Clock fields of a high-spin donor, with antimony-123 in silicon as the case

Conventions. The donor has one electron spin S = 1/2 and one nuclear spin I. The static field B lies along z. My Hamiltonian keeps two terms, the electron Zeeman energy and an isotropic hyperfine coupling:

H = g_e μ_B B S_z + A S·I, with g_e > 0 and A > 0.

The nuclear Zeeman energy is left out throughout. A is an energy, A/h the matching frequency. I use the scaled field x = g_e μ_B B/A and the length L = I + 1/2. A clock field is a value of B at which a transition energy has zero slope in B.

PROBLEM 1. Energies at fixed projection

Find the eigenvalues of H for a given total projection m = m_S + m_I, with |m| < L.

Solution. S·I = S_z I_z + (S₊I₋ + S₋I₊)/2 commutes with S_z + I_z, and so does the Zeeman term. Thus m is conserved. For |m| < L two product states share the same m:

|↑, m − 1/2⟩ and |↓, m + 1/2⟩.

In units of A, the diagonal elements of H are

↑: x/2 + (m − 1/2)/2 = (x + m)/2 − 1/4
↓: −x/2 − (m + 1/2)/2 = −(x + m)/2 − 1/4.

The flip-flop term couples them with half the ladder factor,

(1/2) √[I(I+1) − (m + 1/2)(m − 1/2)] = (1/2) √(L² − m²) = s/2,

where s = √(L² − m²), because I(I+1) + 1/4 = L². The block is −1/4 plus a traceless matrix whose square is [(x + m)² + s²]/4 times the unit matrix. Hence

E±(m) = A [−1/4 ± R(m)/2], R(m) = √[(x + m)² + s²] = √(x² + 2mx + L²).

I define a mixing angle θ(m) between 0 and π by cos θ = (x + m)/R and sin θ = s/R. The eigenvectors in the order (↑, ↓) are then

|+, m⟩ = (cos θ/2, sin θ/2), |−, m⟩ = (−sin θ/2, cos θ/2).

PROBLEM 2. The condition for zero slope

Consider the transition between E₊(m) and E₋(m−1), with both projections strictly inside ±L. When is its energy stationary in B?

Solution. The constants −A/4 cancel, and the transition energy is

Δ = (A/2) [R(m) + R(m−1)].

Since dR(m)/dx = (x + m)/R(m) = cos θ(m),

dΔ/dx = (A/2) [cos θ(m) + cos θ(m−1)].

The condition is therefore

cos θ(m) = −cos θ(m−1), that is, θ(m−1) = π − θ(m).

This has a direct spin meaning. From the eigenvectors, ⟨S_z⟩ is +(1/2) cos θ(m) in the upper state and −(1/2) cos θ(m−1) in the lower one. At a clock field the two states carry the same ⟨S_z⟩, so a small change of B moves both levels equally.

PROBLEM 3. Solving for the field

Solve the condition for x and show that there is one solution.

Solution. Write s' = √(L² − (m−1)²). Both s and s' are positive because both projections lie strictly inside ±L. With w = (x + m)/s, the cosine is w/√(1 + w²), which is odd and strictly increasing in w. Opposite cosines therefore require opposite w:

(x + m)/s = −(x + m − 1)/s'.

Multiplying by s s' and collecting x gives x(s + s') = −[m s' + (m−1)s], so

g_e μ_B B/A = −[m s' + (m−1)s]/(s + s').

The equation was linear in x, so this is the one stationary point. The second derivative of R(m) is s²/R(m)³ > 0, and likewise for m−1. The transition energy is convex in B, and the stationary point is its minimum.

PROBLEM 4. Which projections give a positive clock field?

Take a half-integer I, so that L and m are integers. Count the clock fields with B > 0.

Solution. I add m to the result of Problem 3:

x + m = s/(s + s'), hence x = −m + s/(s + s').

The fraction lies strictly between 0 and 1, so x lies strictly between −m and 1 − m. For m ≤ 0 the field is positive, for m ≥ 1 it is negative. Each step down in m moves x into the next higher unit interval.

The requirement m − 1 > −L sets m ≥ 2 − L. The positive clock fields of this transition family thus belong to m = 2 − L, ..., 0, which makes L − 1 = I − 1/2 of them. A nuclear spin of 1/2 gives none. The highest clock field belongs to m = 2 − L.

PROBLEM 5. Frequency, curvature and hyperfine sensitivity

Find Δ at the clock field, its second derivative, and its response to a small change of A at fixed B.

Solution. At the clock field

x + m = s/(s + s'), x + m − 1 = −s'/(s + s').

Both lengths R then share one factor:

R(m) = s k, R(m−1) = s' k, k = √[1 + 1/(s + s')²].

Their sum gives the minimum transition energy,

Δ_c = (A/2)(s + s') k = (A/2) √[1 + (s + s')²].

The second derivative is

d²Δ/dx² = (A/2) [s²/(s k)³ + s'²/(s' k)³] = (A/2)(1/s + 1/s')/k³.

For a field offset δB the leading shift of the transition energy is therefore

δΔ = (A/4) [(1/s + 1/s')/k³] (g_e μ_B δB/A)².

For the hyperfine response I note that Δ is homogeneous of degree one in B and A: scaling both by a common positive factor scales Δ by that factor. Euler's theorem gives

B ∂Δ/∂B + A ∂Δ/∂A = Δ.

The first term vanishes at the clock field, so δΔ/Δ_c = δA/A to first order. The clock condition removes the linear response to B and leaves a linear response to A.

PROBLEM 6. Can a transverse field drive the transition?

An oscillating field along x couples to the electron through S_x. I neglect its coupling to the nucleus. Find the matrix element at the clock field.

Solution. S_x flips the electron and leaves m_I unchanged. The upper state contains |↑, m − 1/2⟩ with amplitude cos[θ(m)/2]. The lower state contains |↓, m − 1/2⟩ with amplitude cos[θ(m−1)/2]. The remaining components have different m_I and do not contribute:

⟨+, m| S_x |−, m−1⟩ = (1/2) cos[θ(m)/2] cos[θ(m−1)/2].

At the clock field θ(m−1) = π − θ(m), so the second cosine equals sin[θ(m)/2]. With sin θ(m) = s/R(m) = 1/k,

⟨+, m| S_x |−, m−1⟩ = (1/4) sin θ(m) = 1/(4k).

The element is nonzero, so the transition can be driven. For x → ∞ both angles go to zero and the element tends to 1/2. Since k > 1, the clock value is less than half of that limit.

PROBLEM 7. Antimony-123 in silicon, m = −2

Find the clock field, the frequency and the sensitivity of the transition between E₊(−2) and E₋(−3).

Solution. I model the antimony-123 donor with an assumed nuclear spin I = 3.5, an assumed g_e = 2 and an assumed A/h = 100 MHz. The fields and frequencies below are results of this model.

Here L = 4, so −2 and −3 both lie strictly inside ±4. The roots are

s = √(16 − 4) = 2√3, s' = √(16 − 9) = √7.

Inserting them with m = −2 and m − 1 = −3:

x = (2√7 + 6√3)/(2√3 + √7) = (22 − 2√21)/5 = 2.567.

This lies between 2 and 3, as Problem 4 requires. The clock field is

B_c = x A/(g_e μ_B) = 9.17 mT.

For the frequency, (s + s')² = 19 + 4√21, so

Δ_c/h = (A/2h) √(20 + 4√21) = (A/h) √(5 + √21) = 309.6 MHz.

The value of g_e sets the field but drops out of this frequency.

By Problem 4 the model has three positive clock fields in this family, and m = −2 = 2 − L gives the highest:

m | x | B_c (mT) | Δ_c/h (MHz)
0 | 0.508 | 1.82 | 397
−1 | 1.53 | 5.46 | 370
−2 | 2.57 | 9.17 | 310

The transition frequency Δ/h is plotted against B for the three values of m, with I = 3.5, g_e = 2 and A/h = 100 MHz held fixed. The curves start from a common value at B = 0, and each has a single minimum, marked at its clock field. From m = 0 to m = −2 the minimum moves to higher field and lower frequency.

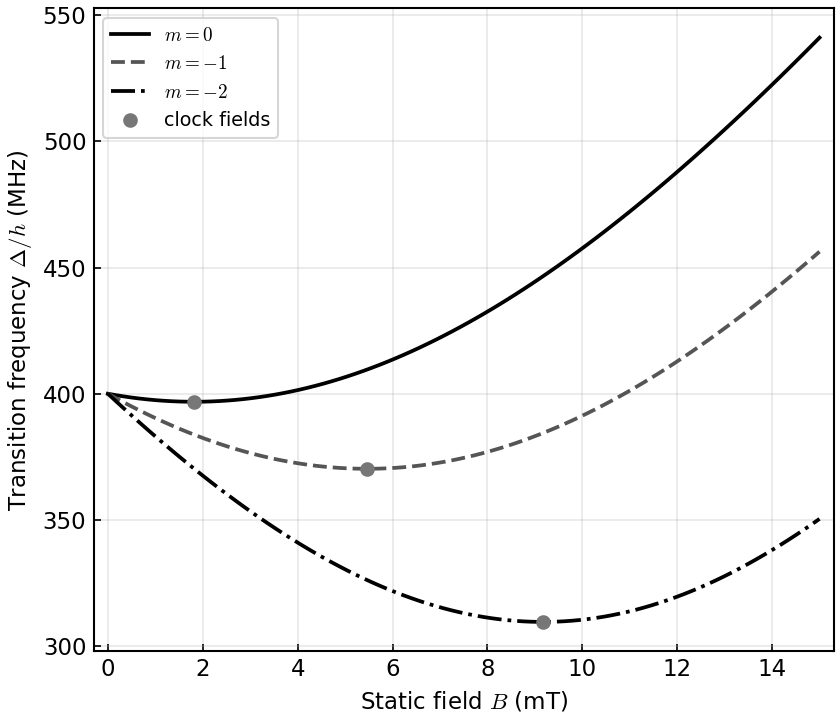

Field offset. For δB = 0.1 mT away from the m = −2 clock field, the quadratic formula gives a shift of 12.6 kHz. Evaluating Δ itself at the displaced field, B_c + δB, gives 12.6 kHz. For comparison, both cosines in Problem 2 tend to 1 as x → ∞, so the slope of Δ/h tends to g_e μ_B/h. At that slope the same offset would shift the frequency by 2.80 MHz.

Hyperfine offset. If A/h rises by 1 kHz at fixed B, the first-order shift is (Δ_c/A) times as large, 3.10 kHz.

Drive. The S_x matrix element is 1/(4k) = 0.247, against the limit 1/2 for x → ∞.

The m = −2 clock transition of the model therefore sits at 9.17 mT and 309.6 MHz. There its frequency has a minimum in B, and a transverse field acting on the electron spin can drive it.